## Does silane still quench silylene growth when disilane is in its falloff range?

For $\mathrm{Si_2H_6 \rightleftharpoons SiH_4 + SiH_2}$ in a well-mixed hot zone of volume $V$ and wall area $S$, I have the steady silylene flux to the wall as

$$J=\frac{\ell\,k_1 n_d}{1+k_r n_s\ell/k_w},\qquad \ell=\frac VS. \tag{1}$$

Here $n_d$ and $n_s$ are the number densities of disilane and silane, $k_1$ and $k_r$ are the dissociation and reverse insertion coefficients, and $k_w$ is the wall loss velocity of silylene. I read this as saying that silane lowers $J$. But my disilane is at 1 Pa, where $k_1$ depends on pressure. May I hold $k_1$ and $k_r$ fixed while adding silane, and how large is the error?

## Answer

Equation (1) survives, but holding its coefficients fixed is an extra assumption. In the model below, dropping that assumption reverses the sign of silane's initial effect if the disilane pressure is held fixed below a threshold $p_c$. Your 1 Pa lies below that threshold for the parameter values assumed here.

### Where the assumption enters

Take an ideal, well-mixed gas at temperature $T$, with the partial pressures $p_d=n_dk_BT$ and $p_s=n_sk_BT$ maintained by the feed. The steady silylene density $n_x$ obeys

$$k_1n_d=k_rn_sn_x+\frac{k_w}{\ell}\,n_x ,$$

and $J=k_wn_x$ gives (1). Let disilane also deposit directly, with silicon flux $2un_d$, let silane be inert at the wall, and take the velocities $u$ and $k_w$ as constants. The silylene share of growth is then

$$\theta=\frac{J}{J+2un_d},$$

which increases with $J/n_d$.

This balance concerns a single gas composition. The assumption enters when we compare two silane pressures using the same $k_1$ and $k_r$, which leaves out silane's role as a collision partner.

### Dropping it

Use the Lindemann model, with one energised state of disilane, of density $n_*$, that is made and destroyed in the gas and not at the wall. Collisions deactivate it at frequency $\omega$. By detailed balance they create it at the rate $\omega Kn_d$, where $K$ is the equilibrium ratio $n_*/n_d$. It fragments at the rate $k_2n_*$ and forms by insertion at the rate $k_an_sn_x$. Its steady state is

$$(\omega+k_2)\,n_*=\omega Kn_d+k_an_sn_x .$$

The net production of silylene becomes

$$k_2n_*-k_an_sn_x=f\,(Kk_2n_d-k_an_sn_x),\qquad f=\frac{\omega}{\omega+k_2}.$$

Thus $k_1=fk_1^\infty$ and $k_r=fk_r^\infty$, with high-pressure limits $k_1^\infty=Kk_2$ and $k_r^\infty=k_a$. Both directions carry the same falloff factor.

Take disilane and silane as the colliders, so that $\omega=c\,(p_d+\beta p_s)$, where $c$ is a constant and $\beta$ is silane's relative efficiency. Define

$$p_h=\frac{k_2}{c},\qquad p_q=\frac{k_BT\,k_w}{k_r^\infty\ell}.$$

Pure disilane has $f=1/2$ at the pressure $p_h$. At the silane pressure $p_q$, insertion with coefficient $k_r^\infty$ would equal the wall loss. Dividing the numerator and denominator of (1) by $f$ gives

$$J=\frac{\ell\,k_1^\infty n_d}{G},\qquad G=1+\frac{p_h}{p_d+\beta p_s}+\frac{p_s}{p_q}. \tag{2}$$

Your fixed-coefficient flux, $J_{\rm fix}$, is (2) with $\beta=0$. It freezes $f$ at its silane-free value $f_0=p_d/(p_d+p_h)$.

### The first correction

Expand at fixed $p_d$, for $\beta p_s\ll p_d$ and $f_0p_s\ll p_q$:

$$\frac{J}{J_{\rm fix}}=1+(1-f_0)\,\frac{\beta p_s}{p_d}+O(p_s^2). \tag{3}$$

The correction is positive and vanishes in the high-pressure limit $f_0\to1$. The initial response to silane is

$$\left.\frac{\partial\ln J}{\partial p_s}\right|_{p_s=0}=\frac{\beta(1-f_0)}{p_d}-\frac{f_0}{p_q}. \tag{4}$$

The first term is collisional activation and the second is quenching. Since $(1-f_0)/f_0=p_h/p_d$, activation wins when

$$p_d<p_c=\sqrt{\beta p_hp_q}.$$

In that case $G$, which is convex in $p_s$, has its minimum at $p_s=(p_c-p_d)/\beta$. The flux rises up to that silane pressure and falls beyond it.

### How large it is

Take $p_d=$ 1 Pa, $T=$ 900 K and $\ell=$ 2 cm. The following values are assumed, so the results are the model's:

- Falloff: $p_h=$ 100 Pa and $\beta=$ 0.5.
- Gas kinetics: $k_1^\infty=$ 1000 s⁻¹ and $k_r^\infty=$ 10⁻¹⁰ cm³/s.
- Wall: $k_w=$ 100 m/s and $u=$ 0.5 m/s.

They give $f_0=$ 0.00990 and $p_q=$ 0.621 Pa. In (4), activation contributes 0.495 Pa⁻¹, against 0.0159 Pa⁻¹ for quenching. With $J_0$ the silane-free flux:

| $p_s$ (Pa) | $J_{\rm fix}/J_0$ | $J/J_0$ | $J/J_{\rm fix}-1$ from (2) | First order, from (3) |
|---|---|---|---|---|
| 0.1 | 0.998 | 1.048 | 4.94 % | 4.95 % |
| 0.5 | 0.992 | 1.235 | 24.4 % | 24.8 % |
| 1 | 0.984 | 1.458 | 48.1 % | 49.5 % |

The share starts at 16.5 %. Adding 1 Pa of silane lowers it to 16.3 % with fixed coefficients, but raises it to 22.4 % according to (2). The flux peaks at $p_s=$ 9.15 Pa. With the other parameters unchanged, the initial rise occurs for any $p_h$ above $p_d^2/(\beta p_q)=$ 3.22 Pa.

The peak of the flux from (2) reaches 3.0 times $J_0$ at your $p_d=$ 1 Pa, while the flux with fixed coefficients only falls. The plot shows both against the silane pressure, with the other parameters as listed above. A third curve gives (2), relative to its own $J_0$, at $p_d=$ 10 Pa, which lies above $p_c=$ 5.57 Pa, so that silane lowers the flux from the start.

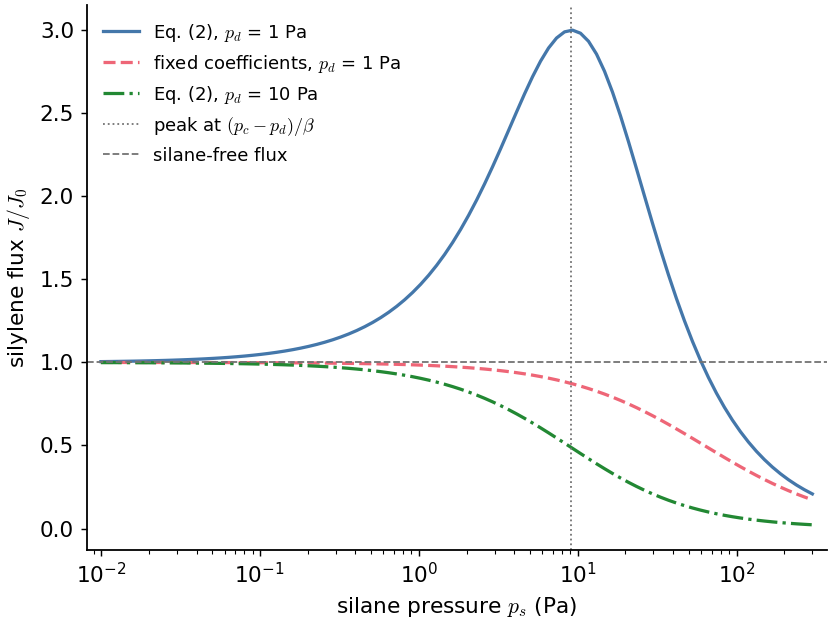

### What survives

If silane replaces disilane at a fixed total pressure $P$, put $p_d=P-p_s$ in (2). With $f_0$ evaluated at $P$,

$$\left.\frac{d\ln (J/n_d)}{dp_s}\right|_{p_s=0}=\frac{(\beta-1)(1-f_0)}{P}-\frac{f_0}{p_q}.$$

This is negative for $\beta\le1$, so silane then lowers the share. At $P=$ 1 Pa the slope is −0.511 Pa⁻¹, mostly because a weaker collider replaces a stronger one.

Finally, $f$ does not contain $\ell$, so at fixed partial pressures

$$\frac{\partial\ln J}{\partial\ln\ell}=\frac{1}{1+k_rn_s\ell/k_w}>0 .$$

The silylene share therefore still falls as the volume per surface shrinks.